Feed-forward from mandrel width to spacer thickness: inferring the variances from one uncorrected run

1. Problem

Spacer-defined double patterning, SiO₂ spacers on both sidewalls of each mandrel. The spacers become the lines. On each wafer the mean mandrel width is read before deposition. The spacer thickness can then be shifted to counter the mandrel error.

A calibration run of 1600 wafers is made with the spacer set-point held fixed. Two quantities are recorded per wafer:

• r: reading of the wafer-mean mandrel width minus its target.
• D: wafer-mean pitch walk after mandrel removal, defined in section 2.

Sample moments, made for this exercise and rounded to the last digit shown:

• A = S(r,r) = 1.103 nm²
• B = S(D,D) = 4.214 nm²
• C = S(r,D) = 2.031 nm²

S(x,y) is the sample covariance: the sum of products of deviations from the sample means, divided by ν = N − 1, with N the number of wafers.

Wanted:
(a) the variances of mandrel width, metrology noise and spacer deposition;
(b) the best linear spacer correction and the pitch walk it leaves;
(c) the standard errors of all of these.

2. Geometry and model

Mandrel pitch P, mandrel width M, spacer thickness T. Vertical sidewalls, equal spacers on both sides, no further change of width in pattern transfer.

• Space left by the mandrel: M.
• Space between facing spacers: P − (M + T) − T.
• Pitch walk, by convention here the first space minus the second: D = 2(M + T) − P.

The adjacent line-centre distances are M + T and P − M − T. Their difference is the same D.

Targets M₀ and T₀ satisfy P = 2(M₀ + T₀). With M = M₀ + m and T = T₀ + t:

D = 2(m + t).

Error model, wafer means throughout:

• m: mandrel error, mean 0, variance Vm.
• r = m + n, with n the metrology noise, mean 0, variance Vn.
• t = −k r + e, with k the feed-forward gain and e the deposition error, mean 0, variance Vs.
• m, n and e are mutually independent, and e does not depend on the set-point.
• P has no error, and D is read without noise.

3. Best gain

Insert t into D:

D = 2[(1 − k)m − k n + e].

Independence removes the cross terms:

W(k) = Var D = 4[(1 − k)²Vm + k²Vn + Vs].

Complete the square in k:

W(k) = 4[Vs + VmVn/(Vm + Vn)] + 4(Vm + Vn)(k − k*)²,

k* = Vm/(Vm + Vn).

The second term is never negative and vanishes at k = k*. Hence:

• best linear correction: −[Vm/(Vm + Vn)] r;
• remaining pitch-walk variance: W* = 4[Vs + VmVn/(Vm + Vn)].

A wide mandrel (r > 0) calls for a thinner spacer. The gain is below 1 because part of the reading is noise. A constant added to the correction would shift the mean of D away from zero, so it is set to zero.

4. Inversion

In the calibration run k = 0, so D = 2(m + e) and r = m + n. The model moments are:

• Var r = Vm + Vn
• Var D = 4(Vm + Vs)
• Cov(r,D) = 2Vm

The shared part of r and D is m alone, so the covariance isolates Vm. Equate model and sample moments, and solve:

• Vm = C/2
• Vn = A − C/2
• Vs = B/4 − C/2

Substitute these into the results of section 3:

• k* = (C/A)/2
• W* = B − C²/A

Thus k* is half the least-squares slope of D against r, and W* is the residual variance about that line. Neither needs the separate values of Vn and Vs.

Values:

• Vm = 1.0155 nm²
• Vn = 0.0875 nm²
• Vs = 0.0380 nm²
• k* = 0.921
• W* = 0.474 nm²

5. How data errors carry through: the variances

Further premise: m, n and e are Gaussian, and the wafers are independent.

An orthogonal rotation of the N wafers removes the sample mean and leaves ν independent zero-mean sets with the original covariances. For Gaussian variables, fourth moments are sums over pairings (Isserlis' theorem). Therefore

Cov[S(w,x), S(y,z)] = [Cov(w,y)Cov(x,z) + Cov(w,z)Cov(x,y)]/ν.

Two special cases:

• Var S(x,y) = [Var x · Var y + Cov(x,y)²]/ν
• Var S(x,x) = 2(Var x)²/ν

Let q = D/2 = m + e. Each estimate is then a single sample covariance:

• estimate of Vm: S(r,q)
• estimate of Vn: S(r, r − q)
• estimate of Vs: S(q, q − r)

Here r − q = n − e, with variance Vn + Vs. Its covariance with r is Vn. The covariance of q with q − r is Vs. Inserting these gives the squared standard errors:

• for Vm: [(Vm + Vn)(Vm + Vs) + Vm²]/ν
• for Vn: [(Vm + Vn)(Vn + Vs) + Vn²]/ν
• for Vs: [(Vm + Vs)(Vn + Vs) + Vs²]/ν

The error of Vs contains the product VmVn. Mandrel spread and metrology noise both blur the small deposition variance.

The errors of Vn and Vs are linked:

Cov(Vn estimate, Vs estimate) = [VnVs − Vm(Vn + Vs)]/ν.

Add the two squared errors and twice this covariance. The terms in Vm cancel:

Var(estimate of Vn + Vs) = 2(Vn + Vs)²/ν.

The sum has relative error √(2/ν), whatever the mandrel spread.

A standard deviation σ = √V has, to first order, the error δσ = δV/(2σ).

With the inferred values inserted in the error formulas:

• mandrel: Vm = 1.0155 ± 0.0370 nm²; σm = 1.008 ± 0.018 nm
• metrology: Vn = 0.0875 ± 0.0096 nm²; σn = 0.296 ± 0.016 nm
• spacer: Vs = 0.0380 ± 0.0091 nm²; σs = 0.195 ± 0.023 nm

The relative error of Vs is 24 %, that of Vn + Vs is 3.5 %. The correlation coefficient of the errors of Vn and Vs is -0.89. If the run puts too much into Vs, it tends to put too little into Vn.

6. How data errors carry through: gain and remaining pitch walk

Split the uncorrected pitch walk into the part that follows r and the rest:

D = 2k* r + ε, Cov(r,ε) = 0, Var ε = W*.

Here k* and W* are the true model values. The gain computed from the sample is

k̂ = (1/2) S(r,D)/S(r,r) = k* + (1/2) S(r,ε)/S(r,r).

By the rule of section 5, Var S(r,ε) = (Vm + Vn)W*/ν. To first order in the sampling errors, S(r,r) in the denominator is replaced by Vm + Vn:

Var k̂ = W*/[4ν(Vm + Vn)].

The estimated remaining variance is

Ŵ = S(D,D) − S(r,D)²/S(r,r) = S(ε,ε) − S(r,ε)²/S(r,r).

The last term is of second order. To first order:

Var Ŵ = 2(W*)²/ν.

Results:

• k* = 0.921 ± 0.008
• W* = 0.474 ± 0.017 nm²
• √W* = 0.689 ± 0.012 nm

Trap: computing the error of W* from the three variance errors as if they were independent. The derivatives of W* with respect to Vm, Vn and Vs are 4(1 − k*)², 4k*² and 4. Adding the three contributions in quadrature gives 0.049 nm², more than twice the correct error. The negative correlation between Vn and Vs makes the difference.

7. Rounding of the data

Each moment is rounded by at most h = 5 × 10⁻⁴ nm². Linear propagation with the worst choice of signs gives these bounds:

• Vm: h/2
• Vn: (3/2)h
• Vs: (3/4)h
• k*: (h/A)(1 + C/A)/2
• W*: h(1 + C/A)²

The first four are below one tenth of the corresponding standard errors. The last is below one third of its standard error. The quoted errors contain the sampling part alone.

8. Using the result

Take a new wafer with reading r = +0.8 nm. The spacer set-point is lowered by k*r = 0.737 nm. The error of the gain contributes 0.007 nm to this shift.

Standard deviation of the pitch walk at three gains:

• k = 0, no correction: 2.053 nm
• k = 1, full correction: 0.709 nm
• k = k*: 0.689 nm

Cost of using k̂ in place of k*: section 3 gives the excess variance 4(Vm + Vn)(k̂ − k*)². Average it over calibration runs, with later wafers independent of the run:

mean excess = 4(Vm + Vn) Var k̂ = W*/ν.

This is 0.063 % of W*. The gain is therefore well fixed for its purpose, although Vs by itself is loosely known.

Cost in line width: the line width is T, so

Var T = Vs + k²(Vm + Vn).

At k* this becomes Vs + Vm²/(Vm + Vn). The standard deviation of the wafer-mean line width rises from 0.195 nm without correction to 0.986 nm. The correction equalises the spaces by moving mandrel error into the lines. The gain k* minimises pitch walk, not line-width variation.

The standard deviation of the pitch walk falls as the gain k rises from 0 to k*, whereas that of the wafer-mean line width grows throughout. Both are plotted against k with the inferred variances held fixed at Vm = 1.0155 nm², Vn = 0.0875 nm² and Vs = 0.0380 nm². Near k* the pitch-walk curve is flat while the line-width curve still climbs, so a gain slightly below k* reduces the line-width variation at little cost in pitch walk.

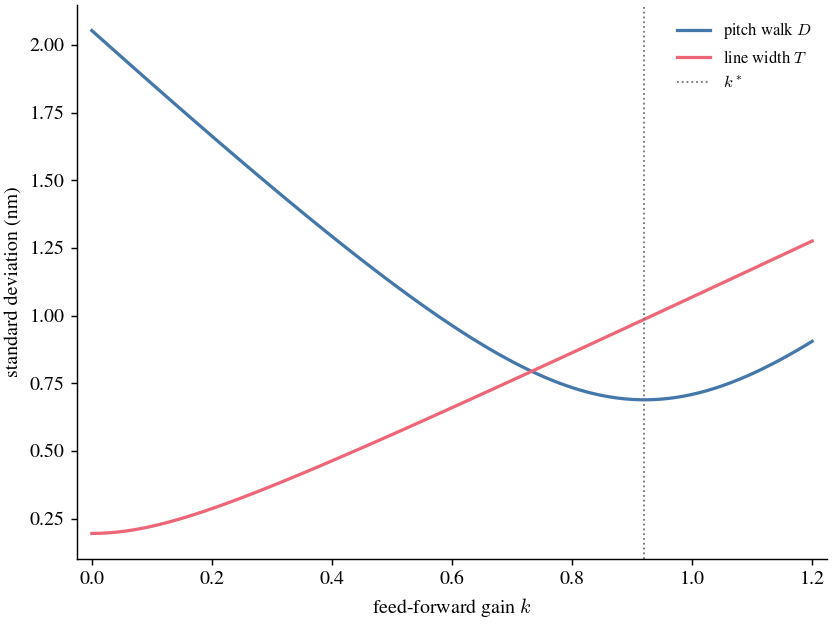

9. Two extensions

Noise in the reading of D. Let it have variance Vd and be independent of m, n and e. Then B gains Vd, while A and C keep their model values. Consequences:

• Vm, Vn and k* are inferred as before.
• The inferred Vs is too large by Vd/4.
• The inferred W* is too large by Vd.

If Vd is known, subtract it from B before the inversion.

Size of run for a wanted precision of Vs. Let the relative error be f. Section 5 gives

ν = [(Vm + Vs)(Vn + Vs) + Vs²]/(f²Vs²).

For f = 10 % and the inferred variances, ν = 9300. Halving f requires four times this ν.